Ohmic limit on the current from a freshly abraded copper spot: limits and scaling

1. Model and solution

Abrasion removes the passive film from a patch of copper and leaves bare metal facing the slurry. The current that dissolves the patch crosses the interface and then spreads through the slurry, so these two steps share the applied voltage. The model rests on five premises.

P1. The bare patch is a flat disc of radius a, flush with a plane passive surface that carries no current. Its size and kinetics are constant in time, and the current is steady.

P2. The slurry fills the half-space above the plane, has uniform composition and conductivity k, and obeys Ohm's law. The counter electrode is at infinity, where the slurry potential φ is zero. The metal is an equipotential.

P3. Anodic current is positive. The applied overpotential V is the metal potential, measured against a reference far from the disc, minus the equilibrium potential of the dissolution reaction. The overpotential at the interface is η = V − φ, with φ taken just above the disc.

P4. For η > 0 the current density follows the Tafel law i = j exp(η/b), with constant positive j and b and no reverse-reaction term. The Tafel slope per decade of current is b ln 10.

P5. In the uniform-interface-potential approximation, φ has one value across the disc: the value on an equipotential disc that carries the same total current I.

The first step is to find that value. A current dI entering the half-space at a point of the plane produces the potential dI/(2πkR) at distance R. In polar coordinates (R, θ) about a point P of the disc, the area element R dR dθ cancels the factor 1/R, so

φ(P) = [1/(2πk)] ∫ dθ ∫ i dt.   (1)

Here t runs along the whole chord through P in the direction θ, and θ runs from 0 to π. With ρ the distance from the centre of the disc, consider the distribution

i = I/[2πa √(a² − ρ²)],   (2)

whose integral over the disc is I. On a chord of half-length h, with t measured from its midpoint, a² − ρ² = h² − t². The integral of dt/√(h² − t²) is π for every chord, so (1) gives the same potential at every P. This potential is φ = Ir, with the spreading resistance

r = 1/(4ka).   (3)

By P5 the whole disc works at η = V − Ir, and the Tafel law becomes

I = πa²j exp[(V − Ir)/b].   (4)

Multiplying by (r/b) exp(Ir/b) puts (Ir/b) exp(Ir/b) on the left and removes I from the right. The Lambert function W(x) is, for x > 0, the positive solution of W exp(W) = x. Therefore

I = (b/r) W[(πa²jr/b) exp(V/b)].   (5)

The inverse relation is

V = Ir + b ln[I/(πa²j)].   (6)

Its right side increases with I, so each V gives one current. The interface overpotential, which is the second term, vanishes at I = πa²j. The applied overpotential is then

V₀ = πa²jr = πaj/(4k),

and P4 restricts the model to V > V₀. In this range both terms of (6) are positive. The current consequently lies below two ceilings: the ohmic current V/r, and the kinetic current I_K = πa²j exp(V/b) that would flow if the slurry had no resistance.

2. Dimensional analysis

The six quantities I, V, b, j, k and a are built from three independent dimensions: current, voltage and length. By Buckingham's theorem they form three independent groups, chosen here as

u = Ir/b,   v = V/b,   g = V₀/b = πaj/(4kb).   (7)

The range V > V₀ reads v > g, and within it u < v.

The form of the Tafel law removes one more group. Raising V by Δ while multiplying j by exp(−Δ/b) leaves (4) unchanged, so v and g enter through the combination

x = g exp(v) = I_K r/b.   (8)

All discs, slurries and voltages then fall on one curve, u = W(x):

u exp(u) = x,   or   u + ln u = ln x.   (9)

The group x is the ohmic drop, in units of b, that the kinetic current would cause. The group u is the drop that the actual current causes. Their ratio is the fraction of the kinetic current that survives:

I/I_K = u/x = exp(−u).   (10)

3. Crossover and scaling exponents

Differentiating (6) gives two resistances in series, that of the slurry and that of the interface:

dV/dI = r + b/I = r(1 + 1/u).   (11)

Thus u is also the ratio of the spreading resistance to the differential resistance b/I of the interface. We define the crossover by their equality: u = 1, or x = e, with e the base of natural logarithms. The side u < 1 is called kinetic and the side u > 1 ohmic. The crossover current is

I_c = b/r = 4kab.

It contains neither j nor V, so a current can be assigned to its regime without knowing j.

Differentiating (9) gives

d ln u/d ln x = 1/(1 + u).   (12)

Now write I = 4kab·u and note that x is proportional to (aj/(kb)) exp(V/b). The local exponent of I with respect to each parameter, with the other four fixed, follows from (12):

∂ ln I/∂ ln a = (2 + u)/(1 + u),
∂ ln I/∂ ln k = u/(1 + u),
∂ ln I/∂ ln j = 1/(1 + u),
∂ ln I/∂ ln V = v/(1 + u),
∂ ln I/∂ ln b = (u − v)/(1 + u).

For small u the exponents of a, k and j are 2 − u, u and 1 − u to first order: the current follows the area and the kinetics. For large u they are 1 + 1/u, 1 − 1/u and 1/u to first order in 1/u: the current follows the radius and the conductivity. At the crossover they are 3/2, 1/2 and 1/2. The exponent of b is negative throughout the range, because u − v = −η/b.

4. The two ends of the curve

For small x, insert u = x + c₂x² + c₃x³ into u = x exp(−u). The exponential expands as 1 − x + (1/2 − c₂)x², and matching powers gives c₂ = −1 and c₃ = 3/2. Hence

I = I_K [1 − x + (3/2)x² + O(x³)].   (13)

The leading correction has a direct reading: the kinetic current lowers η by I_K r, which lowers the Tafel rate by the fraction I_K r/b.

For large x, put L = ln x. When x > e, (9) gives 1 < u < L, and then u = L − ln u gives L − ln L < u < L. Write u = L − ln L + δ and substitute in (9):

δ = −ln[1 − (ln L − δ)/L].

Since δ lies between 0 and ln L, the fraction in the bracket tends to zero as L grows. Expanding the logarithm gives δ = (ln L)/L to leading order, so

I = (b/r) [L − ln L + (ln L)/L + O((ln L)²/L²)].   (14)

The width of the transition follows from a tolerance ε. By (10), the current is within the fraction ε of I_K while u < −ln(1 − ε). By (11), the slope dI/dV is within the fraction ε of 1/r once u > (1 − ε)/ε. For ε = 10 % these limits correspond to x = 0.117 and x = 7.29 × 10⁴. The transition therefore spans 5.8 decades of x.

5. Each parameter in turn

Applied overpotential. At the lower end of the range, V = V₀, the drop is u = g, so a kinetic regime exists when g < 1. Setting x = e locates its end at

V_c = b(1 − ln g).

Where g exp(v) is small, (13) gives the Tafel exponential multiplied by 1 − g exp(v). Far above V_c, (14) with L = v + ln g gives

I ≈ (1/r) [V − b ln(L/g) + b (ln L)/L].   (15)

The ohmic limit is thus a limit on the slope, which tends to 1/r, while the current keeps rising. The ratio of I to V/r tends to 1, but the difference V/r − I = η/r grows as the logarithm of V.

A second crossover marks where the slurry takes half of the voltage. With y = η/b, the Tafel law reads u = g exp(y), and equal sharing means u = y, or y exp(−y) = g. For g < 1/e this equation has one root y_h above 1, and the slurry takes more than half of the voltage beyond V_h = 2b y_h. There u = y_h > 1, so V_h lies above V_c. 

Radius. The parameters a, k and j each enter x as a simple power. Changing one at a time,

x = e·a/a_c = e·k_c/k = e·j/j_c,   (16)

with the crossover values

a_c = [4kb/(πj)] exp(1 − v),
k_c = [πaj/(4b)] exp(v − 1),
j_c = [4kb/(πa)] exp(1 − v).

At a crossover η = V − b, so these values lie in the range of P4 when v > 1.

A small disc, a ≪ a_c, passes I ≈ πa²j exp(v) (1 − e·a/a_c). A large disc passes I ≈ 4kab(L − ln L), with L = 1 + ln(a/a_c). The condition V > V₀ ends this regime at a_max = (4/π)(k/j)V, where u reaches v. A regime with u ≫ 1 therefore requires v ≫ 1.

The mean current density is

ī = I/(πa²) = j exp(v − u) = [4kb/(πa)] u.   (17)

It tends to j exp(v) for small discs and falls as 1/a, times the slowly rising factor u, for large ones. If all the current dissolves metal at a fixed valence, Faraday's law makes the mean recession rate proportional to ī. At equal V, a large spot then recedes more slowly than a small one.

Conductivity. For k ≫ k_c the current is I ≈ I_K(1 − e·k_c/k), so it saturates as the slurry is made more conductive. For k ≪ k_c it is I ≈ 4kab(L − ln L), with L = 1 + ln(k_c/k), which is proportional to k apart from the logarithms. The range ends at k_min = (π/4)aj/V.

Kinetic prefactor. For j ≪ j_c the current is I ≈ I_K(1 − e·j/j_c). For j ≫ j_c it is I ≈ (b/r)(L − ln L), with L = 1 + ln(j/j_c), up to j_max = (4/π)(k/a)V. By (12), du/d ln x = u/(1 + u) is less than 1, so a tenfold increase of j adds less than (b/r) ln 10 to the current. 

Tafel constant. Because b enters both v and g, it is convenient to return to (6) in the form

Ir = V − b ln(Ir/V₀).

The drop Ir lies between V₀ and V, so the logarithm stays bounded and Ir tends to V as b tends to zero. Put Λ = ln(V/V₀). One substitution gives Ir ≈ V − bΛ. A second replaces the logarithm by Λ − bΛ/V and gives

I = (1/r) [V − bΛ + b²Λ/V + O(b³)].   (18)

Steep kinetics therefore bring the current to the ohmic ceiling V/r. For large b, expand the exponential in (4) and use Ir ≈ V₀ inside it:

I = πa²j [1 + (V − V₀)/b + O(1/b²)].   (19)

Between these limits, the condition x = e reads (V/b) exp(V/b) = eV/V₀. The crossover is at b_c = V/W(eV/V₀), and smaller values of b are on the ohmic side.

6. Numbers for a tribometer spot

Take a spot of diameter 1 mm, so that a = 0.50 mm, in a slurry with k = 0.1 S/m, held at V = 0.6 V. For a model bare surface we assume j = 0.1 A/m² and b = 0.05 V. The spreading resistance, r = 5 kΩ, follows from the radius and the conductivity. Every result that involves j or b belongs to the model surface and is not a property of copper.

The scales are I_c = 10 µA and V₀ = 0.393 mV. The groups are g = 0.00785, v = 12 and x = 1280, which give u = 5.46. The spot is on the ohmic side and passes

I = 54.6 µA,

compared with the ceilings I_K = 12.8 mA and V/r = 120 µA. The slurry takes 0.273 V and the interface 0.327 V. The first two terms of (14) give 51.9 µA, and all three give 54.61 µA, against 54.56 µA from (5).

Changing the applied overpotential gives the following values.

V (V) | x | u | I (µA) | I_K (µA) | V/r (µA)
0.1 | 0.0580 | 0.0549 | 0.549 | 0.580 | 20
0.2 | 0.429 | 0.313 | 3.13 | 4.29 | 40
0.4 | 23.4 | 2.31 | 23.1 | 234 | 80
0.6 | 1280 | 5.46 | 54.6 | 1.28 × 10⁴ | 120
1.0 | 3.81 × 10⁶ | 12.6 | 126 | 3.81 × 10⁷ | 200

For the first row the series (13) gives 0.5496 µA, against 0.5493 µA from (5). The current stays within 10 % of I_K up to 0.135 V. The crossover is at V_c = 0.292 V, and equal sharing of the voltage comes at V_h = 0.676 V. The slope is within 10 % of 1/r above 0.802 V. The working point lies between V_c and V_h.

The applied overpotential V is varied in the plot, which shows the current (5) and its two ceilings on a logarithmic axis for the model spot, with a = 0.50 mm, k = 0.1 S/m, j = 0.1 A/m² and b = 0.05 V. The current follows the straight Tafel line I_K at low V, has fallen to 1/e of it at V_c, and lies orders of magnitude below it at the working point. It approaches the ohmic ceiling only slowly, reaching half of V/r at V_h.

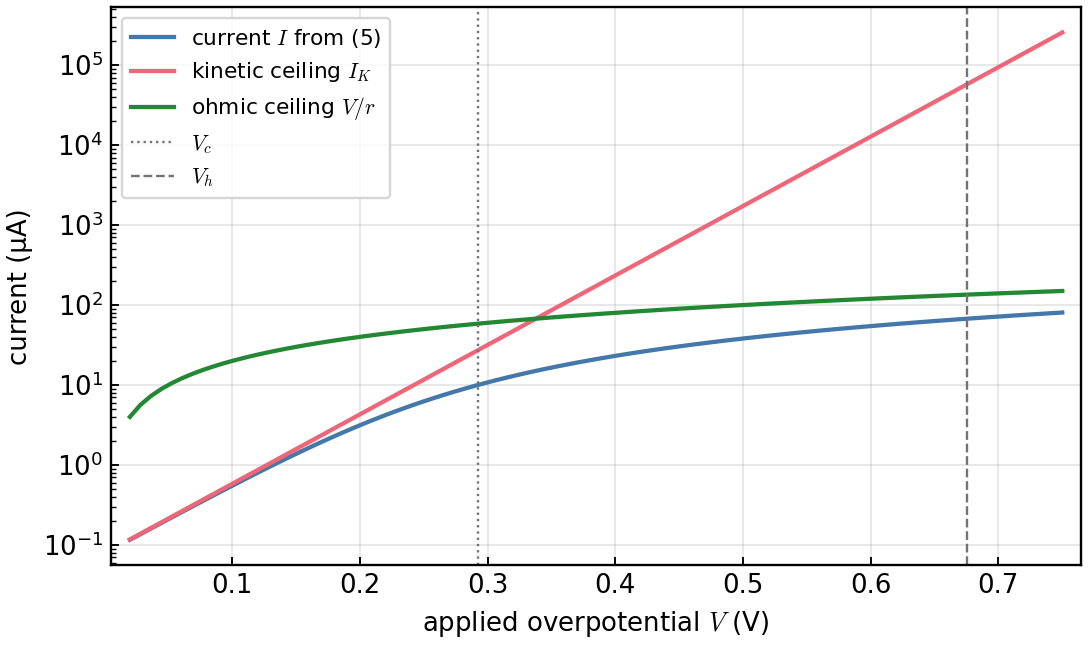

At the working point the exponents of a, k and j are 1.15, 0.845 and 0.155. Doubling the conductivity multiplies the current by 1.79, whereas doubling j multiplies it by 1.11. To bring the spot to the crossover by changing one parameter, one needs a_c = 1.06 µm, k_c = 47.0 S/m, j_c = 2.13 × 10⁻⁴ A/m² or b_c = 0.0928 V. In the opposite direction, the range of P4 ends at a_max = 0.764 m, k_min = 6.54 × 10⁻⁵ S/m or j_max = 153 A/m².

Changing the radius at V = 0.6 V shows how the mean current density depends on the size of the spot.

a (µm) | x | u | ī (A/m²) | exponent of a
0.1 | 0.256 | 0.208 | 1.32 × 10⁴ | 1.83
1 | 2.56 | 0.970 | 6170 | 1.51
10 | 25.6 | 2.38 | 1510 | 1.30
500 | 1280 | 5.46 | 69.5 | 1.15

The kinetic ceiling is j exp(v) = 1.63 × 10⁴ A/m². An isolated spot of radius 1 µm carries 88.8 times the mean current density of the tribometer spot, with the same chemistry and the same applied overpotential. Carrying a dissolution rate from one size to the other therefore requires (17).

7. Extracting the kinetics from a current

Solving (4) for the prefactor gives

j = [I/(πa²)] exp[−(V − Ir)/b].   (20)

Leaving out the term Ir yields j exp(−u) in place of j, which for the model spot is too small by a factor of 234. The slope of a Tafel plot changes as well. By (11), dV/d ln I = b(1 + u), so the apparent slope at the working point is 743 mV per decade, while that of the interface is 115 mV per decade.

Keeping the term Ir removes this bias but amplifies errors in the inputs. At fixed V and b, the logarithmic differential of (20) is

dj/j = (1 + u) dI/I − u dk/k − (2 + u) da/a.   (21)

For the model spot, small relative errors in current, conductivity and radius are magnified by factors of 6.46, 5.46 and 7.46. As u tends to zero, these factors fall to 1, 0 and 2.

8. Bounds on the uniform-potential approximation

Premise P5 combines the resistance of the nonuniform distribution (2) with a uniform Tafel current density. To find its effect, drop P5 and apply the Tafel expression at every point of the disc, so that φ = V − b ln(i/j), with φ given by (1). Call the total current of this local problem I_loc, and put U = I_loc r/b. Integrals over dA cover the disc.

For small x the current density is uniform to leading order, and its first correction is the factor 1 − φ/b. The total current then involves the disc average of φ. For a fixed direction, the chord at distance s from the centre has length 2√(a² − s²). The disc average of the chord length through a point is the integral of 4(a² − s²) ds/(πa²) from −a to a, which is 16a/(3π). By (1) the mean potential is 8I_K/(3π²ka), and

I_loc = I_K [1 − (32/(3π²)) x + …].   (22)

The coefficient of the leading correction is 1.081, where (13) has 1.

An upper bound holds for every x. Thomson's principle states that, for a given total current, the equipotential distribution dissipates the least power, so ∫ iφ dA ≥ I_loc² r. Jensen's inequality for the convex function i ln i gives ∫ i ln(i/j) dA ≥ I_loc ln(U/g). Inserting φ = V − b ln(i/j) in the first inequality and using the second gives U + ln U ≤ ln x. Hence U ≤ W(x): equation (5) is an upper bound on the local problem.

For a lower bound, choose a positive trial distribution p with ∫ p dA = 1, whose potential per unit current does not exceed mr anywhere on the disc, m being a number. The kernel 1/(2πkR) is symmetric in source and field point, so ∫ pφ dA ≤ m r I_loc. Jensen's inequality for the concave logarithm gives ∫ p ln[i/(I_loc p)] dA ≤ 0. With S = ∫ p ln(πa²p) dA, this is ∫ p ln(i/j) dA ≤ ln(U/g) + S. Inserting φ as before gives

mU + ln U ≥ ln x − S,   or   U ≥ (1/m) W[m x exp(−S)].   (23)

A uniform p has S = 0. No chord is longer than 2a, so (1) limits its potential per unit current to 1/(πka), and m = 4/π. The distribution (2), divided by I, has m = 1. For it, the substitution w = √(1 − ρ²/a²) turns S into the integral of −ln(2w) from 0 to 1, which is 1 − ln 2. Together these results give

max[(π/4) W(4x/π), W(2x/e)] ≤ U ≤ W(x).   (24)

By (12), the ratio of the first lower bound to W(x) falls as x grows, and the ratio of the second rises. The bracket is therefore relatively widest where the two lower bounds cross. Subtracting their defining equations places this crossing at U = (1 − ln 2)/(4/π − 1), that is, at x = 4.69. The ratio there is 0.870, so for every x the current of the local problem lies between 0.870 and 1 times the value of (5).

On the ohmic side, du/d ln x < 1 limits the difference between W(x) and W(2x/e) to less than 1 − ln 2. The current (5) thus exceeds I_loc by less than (1 − ln 2) b/r, a fraction of I that tends to zero as x grows. For the model tribometer spot, I_loc lies between 52.0 µA and 54.6 µA.